Appendix A. Finite gas exchange time in the cycle-averaged rate of time-multiplexed silicon etching

A.1 The rate formula and the assumption examined

A time-multiplexed etch alternates a deposition step of length t_d, fed with C₄F₈, and an etch step of length t_e, fed with SF₆. Both lengths are counted between the switchings of the gas valves, and the period is T = t_e + t_d. On the floor of a trench, polymer grows at the rate D in the pure deposition gas. In the pure etch gas, polymer is removed at the rate S and bare silicon recedes at the rate E. All three rates are thicknesses per unit time, and r = D/S. The simplest description of the cycle rests on three premises.

(i) The floor is uniform, and D, S and E are positive constants. They are the values for the trench width, trench depth and exposed wafer area under consideration.

(ii) Silicon is not etched beneath a continuous polymer film.

(iii) The gas at the floor changes from one pure feed to the other at the instant the valves switch.

Under these premises a deposition step that begins on a bare floor leaves a film of thickness D t_d. The etch step removes this film in the breakthrough time D t_d/S = r t_d and etches silicon for the remaining time t_e − r t_d. The depth gained, divided by the period, is the cycle-averaged rate

R₀ = E (t_e − r t_d)/(t_e + t_d)  for t_e/t_d > r,
R₀ = 0  for t_e/t_d ≤ r.  (A1)

In the second case the whole etch step is spent on the film, and no silicon is removed.

Premise (iii) has been used three times. It lets the film grow at the full rate D from the start of the deposition step, it lets removal proceed at the full rate S from the start of the etch step, and it stops the silicon etch at the end of the etch step. In what follows, premises (i) and (ii) are kept and premise (iii) is dropped.

A.2 A model with finite exchange time

The chamber is taken to be well mixed. Its volume V, pressure p and gas temperature T_g are constant and the same in both steps, and dissociation is taken not to change the number of molecules. The chamber then holds pV/(k_B T_g) molecules, where k_B is the Boltzmann constant, and the outflow equals the inflow. A flow Φ is stated as a volume per unit time at the standard pressure p_s = 1 atm and the standard temperature T_s = 273.15 K, so that it carries p_s Φ/(k_B T_s) molecules per unit time. With the flows Φ_e in the etch step and Φ_d in the deposition step, the residence times are

τ_e = p V T_s/(p_s T_g Φ_e),  τ_d = p V T_s/(p_s T_g Φ_d).  (A2)

Let x be the mole fraction of etch gas, so that 1 − x is that of deposition gas. The inflow is pure and the outflow has the composition of the chamber, which gives

τ_e dx/dt = 1 − x  in the etch step,
τ_d dx/dt = −x  in the deposition step.  (A3)

Each gas is therefore flushed out with the time constant set by the flow of the gas that replaces it. The floor is taken to see the composition x; transport along the trench is treated in Section A.8.

A mixed gas requires rate laws that (A1) did not need. The rates are taken to depend on time through x alone, each in proportion to the fraction of its own feed. Polymer arrives at the rate D(1 − x), polymer is removed from covered area at the rate Sx, and bare silicon is etched at the rate Ex. A continuous film of thickness h > 0 then obeys

dh/dt = D(1 − x) − Sx = −S g,  with g = (1 + r)x − r.  (A4)

The function g changes sign at the critical fraction x_c = r/(1 + r). The film grows for x < x_c and shrinks for x > x_c.

The floor is called open when h = 0 and x > x_c. Polymer that arrives on an open floor is taken to occupy a fraction θ of the area, to store no thickness, and to be in balance with its removal. The balance Sxθ = D(1 − x) gives θ = r(1 − x)/x, which rises from 0 at x = 1 to 1 at x = x_c. Silicon is etched on the remaining fraction 1 − θ, and the mean etched depth z obeys

dz/dt = Ex(1 − θ) = E g  on an open floor.  (A5)

Under a film, dz/dt = 0 by premise (ii). If x equals 1 throughout the etch step and 0 throughout the deposition step, (A4) and (A5) reduce to the description of Section A.1.

A.3 A balance valid for any periodic composition

Define the quantity U = z/E − h/S, which has the dimension of time. Under a film, z is constant and (A4) gives dU/dt = g. On an open floor, h stays at zero and (A5) gives the same result. Hence

dU/dt = g  (A6)

in both states, and U can be followed without knowing when the film closes or clears. For a composition of period T, the gain of U in one period is

G = (1 + r)X − rT,  where X = ∫ x dt over one period.  (A7)

Let the process start with z = 0 and h = 0. Because h cannot be negative, z/E is at least equal to U. Because z increases while h = 0 and is constant otherwise, z/E equals U whenever it increases. It follows that z/E is the largest value that U has reached up to the time considered.

If G > 0, the maximum of U in each period exceeds the maximum in the preceding period by G, and every cycle after the first adds the depth EG. If G ≤ 0, no later period exceeds the maximum of the first, and etching stops. The cycle-averaged rate after the first cycle is

R = EG/T  for G > 0,  R = 0  for G ≤ 0.  (A8)

Setting X = t_e in (A7) gives G = t_e − r t_d, and (A8) becomes (A1). Within this model the three uses of premise (iii) thus amount to the single statement X = t_e, and the correction follows from calculating X.

A.4 The periodic composition

Let x₀ be the fraction of etch gas at the start of the etch step and x₁ the fraction at its end. With t counted from the start of each step, the solutions of (A3) are

x = 1 − (1 − x₀) exp(−t/τ_e)  in the etch step,
x = x₁ exp(−t/τ_d)  in the deposition step.  (A9)

Write a_e = exp(−t_e/τ_e) and a_d = exp(−t_d/τ_d). Periodicity requires x₁ = 1 − (1 − x₀)a_e and x₀ = a_d x₁, so that x₁ = (1 − a_e)/(1 − a_e a_d). The swing of the composition is

A = x₁ − x₀ = (1 − a_e)(1 − a_d)/(1 − a_e a_d).  (A10)

The integral X follows directly from (A3). In the etch step x = 1 − τ_e dx/dt, which integrates to t_e − τ_e A. In the deposition step x = −τ_d dx/dt, which integrates to τ_d A. Their sum is

X = t_e + δ,  with δ = (τ_d − τ_e)A.  (A11)

Insertion into (A7) and (A8) gives the rate of the model for arbitrary step lengths,

R = E [t_e − r t_d + (1 + r)δ]/(t_e + t_d),  (A12)

where the bracket is positive, and R = 0 elsewhere. The bracket can be written as (t_e + δ) − r(t_d − δ). Equation (A12) is therefore (A1) with the time δ transferred from the deposition step to the etch step at a fixed period. Of the factor 1 + r, the 1 comes from the longer exposure to etch gas and the r from the smaller amount of polymer to be removed.

A.5 The first correction

When each step lasts many residence times, a_e and a_d are small and A approaches 1. Setting A = 1 in (A12) gives the rate to first order in the residence times,

R₁ = R₀ + E (1 + r)(τ_d − τ_e)/(t_e + t_d),  (A13)

provided that t_e > r t_d and G > 0. The relative correction ε = (R − R₀)/R₀ is

ε = A ε₁,  with ε₁ = (1 + r)(τ_d − τ_e)/(t_e − r t_d).  (A14)

The error of the first-order form can be bounded. From (A10),

1 − A = a_e + a_d − a_e a_d (2 − a_e − a_d)/(1 − a_e a_d).

The last term is not negative, and the swing A lies between 0 and 1. Consequently 0 < 1 − A ≤ a_e + a_d: the first-order term overstates the magnitude of the correction, by a fraction of itself no larger than a_e + a_d. These exponentials vanish faster than any power of τ_e/t_e and τ_d/t_d, so the expansion contains no terms of second or higher order.

By (A2), τ_d − τ_e = τ_d (1 − Φ_d/Φ_e). The correction is positive when the etch flow exceeds the deposition flow and negative in the opposite case. For equal flows it vanishes at any residence time, since the etch gas missing at the start of the etch step is made up by the etch gas that lingers in the deposition step. Raising Φ_e at fixed Φ_d, D, S and E shortens the first of these intervals and leaves the second as it is. A high SF₆ flow therefore does not restore (A1). It drives ε₁ toward the limit

ε₁(Φ_e → ∞) = (1 + r)τ_d/(t_e − r t_d),  (A15)

which is set by the flow of the deposition gas.

The threshold for etching is the root t_e* of G = 0 at fixed t_d. Since ∂A/∂a_e = −(1 − a_d)²/(1 − a_e a_d)² is negative, A increases with t_e. For τ_d > τ_e, G then rises monotonically from −r t_d at t_e = 0 to a positive value at t_e = r t_d, and there is a single root between these points. If t_e* and t_d both last many residence times, the root is

t_e* ≈ r t_d − (1 + r)(τ_d − τ_e).  (A16)

To this order the depth per cycle is E(t_e − t_e*), a straight line in t_e with the same slope E as in (A1). Interpreting the zero of this line by (A1) would yield the apparent ratio t_e*/t_d in place of the true ratio r.

A.6 Where in the cycle the correction arises

Following the film through one cycle gives a second derivation of (A13). Assume that x₀ < x_c < x₁ and that breakthrough occurs within the etch step. The floor is then open at the start of the deposition step and stays open until x has fallen to x_c. By (A9) this takes the time

t_a = τ_d ln(x₁/x_c).  (A17)

Integration of (A4) from t_a to t_d gives the film thickness at the end of the deposition step,

h₁ = D(t_d − t_a − τ_d) + (D + S)τ_d x₀.  (A18)

Integration of (A4) through the following etch step shows that the film clears at the time t_b that solves

t_b = h₁/S + (1 + r)τ_e (1 − x₀)[1 − exp(−t_b/τ_e)].  (A19)

Now drop a_e, a_d and exp(−t_b/τ_e), which requires t_b as well as the two steps to be long compared with the respective residence times. Then t_a = τ_d ln(1 + 1/r) and t_b = r(t_d − t_a − τ_d) + (1 + r)τ_e. Compared with the breakthrough time r t_d of Section A.1, the floor opens earlier by

Δ_b = r(t_a + τ_d) − (1 + r)τ_e,  (A20)

and g = 1 for the rest of the etch step. Silicon is also etched during the first part of the deposition step. The integral of g from 0 to t_a expresses this as an equivalent time at the full rate E,

Δ_a = τ_d − r t_a.  (A21)

The logarithmic terms cancel in the sum, leaving Δ_a + Δ_b = (1 + r)(τ_d − τ_e), in agreement with (A13).

A.7 Dependence on the rate law for the open floor

Equation (A5) supposes that polymer arriving on an open floor shields part of the silicon. Suppose instead that it shields none, so that dz/dt = Ex on an open floor. The film equation (A4) is unchanged, and with it t_a, t_b and the threshold. Since x = g + r(1 − x), the depth per cycle becomes EG′, with

G′ = G + r ∫ (1 − x) dt,  (A22)

where the integral extends over the open part of the cycle. Under the conditions of (A20), the open part of the etch step contributes nothing, and the interval from 0 to t_a in the deposition step gives

G′ − G = τ_d r [ln(1 + 1/r) − 1/(1 + r)].  (A23)

This term is the integral of a positive function, so it adds to the gain found for Φ_e > Φ_d, and it remains when the flows are equal. Any law that keeps (A4) and puts the silicon rate on an open floor between Eg and Ex gives a depth per cycle between EG and EG′.

A.8 Size of the correction for dicing lanes

Consider full-wafer plasma dicing with lanes of width w = 50 µm. All of the following parameters are assumed values of a model system, and the results are those of the model.

Wafer thickness, equal to the final lane depth: L = 150 µm
Chamber volume: V = 0.03 m³
Pressure: p = 8 Pa
Gas temperature: T_g = 400 K
SF₆ flow: Φ_e = 20 cm³/s, or 1200 standard cm³ per minute
C₄F₈ flow: Φ_d = 5 cm³/s, or 300 standard cm³ per minute
Step lengths: t_e = 3 s and t_d = 2 s
Floor rates: D = 20 nm/s, S = 50 nm/s and E = 500 nm/s

These values give r = 0.40 and x_c = 0.286. The residence times (A2) are τ_e = 0.0809 s and τ_d = 0.323 s.

The lane lies between the chamber and the floor, so its own delay belongs to the assumption under examination. Let the feed molecules diffuse along the lane without being consumed, with the assumed diffusivity χ = w v̄/3, where v̄ = √(8k_B T_g/(πm)) is the mean speed for the molecular mass m. With y the height above the floor, ∂x/∂t = χ ∂²x/∂y², and ∂x/∂y = 0 at y = 0. In the periodic state the time average of x has zero curvature in y and zero slope at the floor. The integral X is therefore the same at the floor as at the mouth, and the lane width enters (A12) through D, S and E alone.

For a composition that changes at a steady rate κ at the mouth y = L, the diffusion equation is solved by x = constant + κ[t − (L² − y²)/(2χ)]. The floor thus lags the mouth by L²/(2χ). For the heavier feed molecule, C₄F₈ with m = 200 amu, this lag is 3.28 × 10⁻⁶ s at full depth. It is 4.1 × 10⁻⁵ times the shorter residence time, so the chamber sets the timing of the exchange in this model.

Equation (A1) gives R₀ = 220.0 nm/s. The first-order term adds (1 + r)(τ_d − τ_e) = 0.340 s to the net etching time t_e − r t_d = 2.20 s. The corrected rate is R₁ = 254.0 nm/s, and the relative correction is

ε₁ = 15.4 %.

The full expression (A12) gives R = 253.9 nm/s. The remainder is the fraction 1 − A = 0.0021 of the first-order term. With the floor rates held constant over the depth, the time L/R needed to cut through the wafer is 591 s, against 682 s from (A1).

Within the cycle, the floor stays open for t_a = 0.405 s after the valves switch to C₄F₈. The film at the end of the deposition step is h₁ = 25.5 nm thick instead of D t_d = 40.0 nm. It clears at t_b = 0.622 s instead of r t_d = 0.800 s. The two first-order contributions are of similar size: Δ_b = 0.178 s from the earlier breakthrough and Δ_a = 0.161 s from etching in the deposition step.

The threshold moves from r t_d = 0.800 s to t_e* = 0.462 s, for which (A16) gives 0.460 s. The apparent ratio read from (A16) is 0.23, against the true r = 0.40. At t_e = r t_d, where (A1) predicts no etching, (A12) reduces to R = Eδ/t_d = 60.5 nm/s.

The unshielded law of Section A.7 adds a further 0.0697 s per cycle, about a fifth of the first-order term. For all laws between the two, the first-order correction lies between 15.4 % and 18.6 %.

A.9 Dependence on flow and period

Table A1 varies the SF₆ flow at fixed Φ_d, step lengths and floor rates, which isolates the effect of gas exchange. The ratio Φ_e/Φ_d = 4 is the case of Section A.8.

Table A1. Relative correction as a function of the flow ratio.

Φ_e/Φ_d | τ_e (s) | ε₁ (%) | ε (%)
1/2 | 0.647 | -20.6 | -20.3
1 | 0.323 | 0 | 0
2 | 0.162 | 10.3 | 10.3
4 | 0.0809 | 15.4 | 15.4
8 | 0.0404 | 18.0 | 18.0
∞ | 0 | 20.6 | 20.5

At Φ_e/Φ_d = 4 the first-order correction has reached 3/4 of the limit (A15), and a further rise of the SF₆ flow increases it.

Equation (A1) depends on the step lengths through their ratio alone, whereas ε₁ varies as 1/T when that ratio is fixed. Table A2 scales both steps by a common factor, with the flows of Section A.8, so that R₀ is the same in every row.

Table A2. Relative correction as a function of the period.

T (s) | A | ε₁ (%) | ε (%)
10.00 | 1.000 | 7.7 | 7.7
5.00 | 0.998 | 15.4 | 15.4
2.50 | 0.955 | 30.9 | 29.5
1.25 | 0.787 | 61.8 | 48.6

In the last row the deposition step lasts 1.5 residence times, and the first-order term exceeds the full correction by more than a fifth of the latter.

When both steps are short compared with their residence times, expansion of (A10) gives A ≈ t_e t_d/(t_e τ_d + t_d τ_e). By (A11) and (A2), the mean fraction X/T then tends to Φ_e t_e/(Φ_e t_e + Φ_d t_d), the share of etch gas in the total amount of gas supplied. For the assumed flows and step ratio this share is 0.857, which exceeds x_c. In this limit the floor stays open throughout the cycle, and the rate tends to 400 nm/s, compared with R₀ = 220 nm/s for instantaneous gas exchange.

The period T is varied continuously in the figure, which shows ε and ε₁ at fixed t_e/t_d = 1.5 with the flows and floor rates of Section A.8. At long periods, including the T = 5.0 s of that section, the two curves nearly coincide and fall as 1/T. They separate once the deposition step lasts only a few residence times: as T decreases, ε₁ grows without bound, whereas ε levels off at 82 %, the value for a floor that sees the mean composition of the gas supplied.

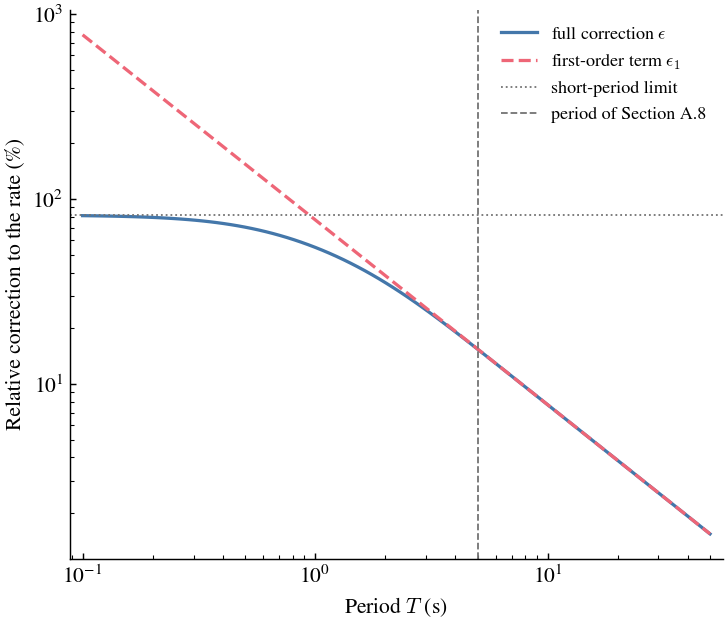

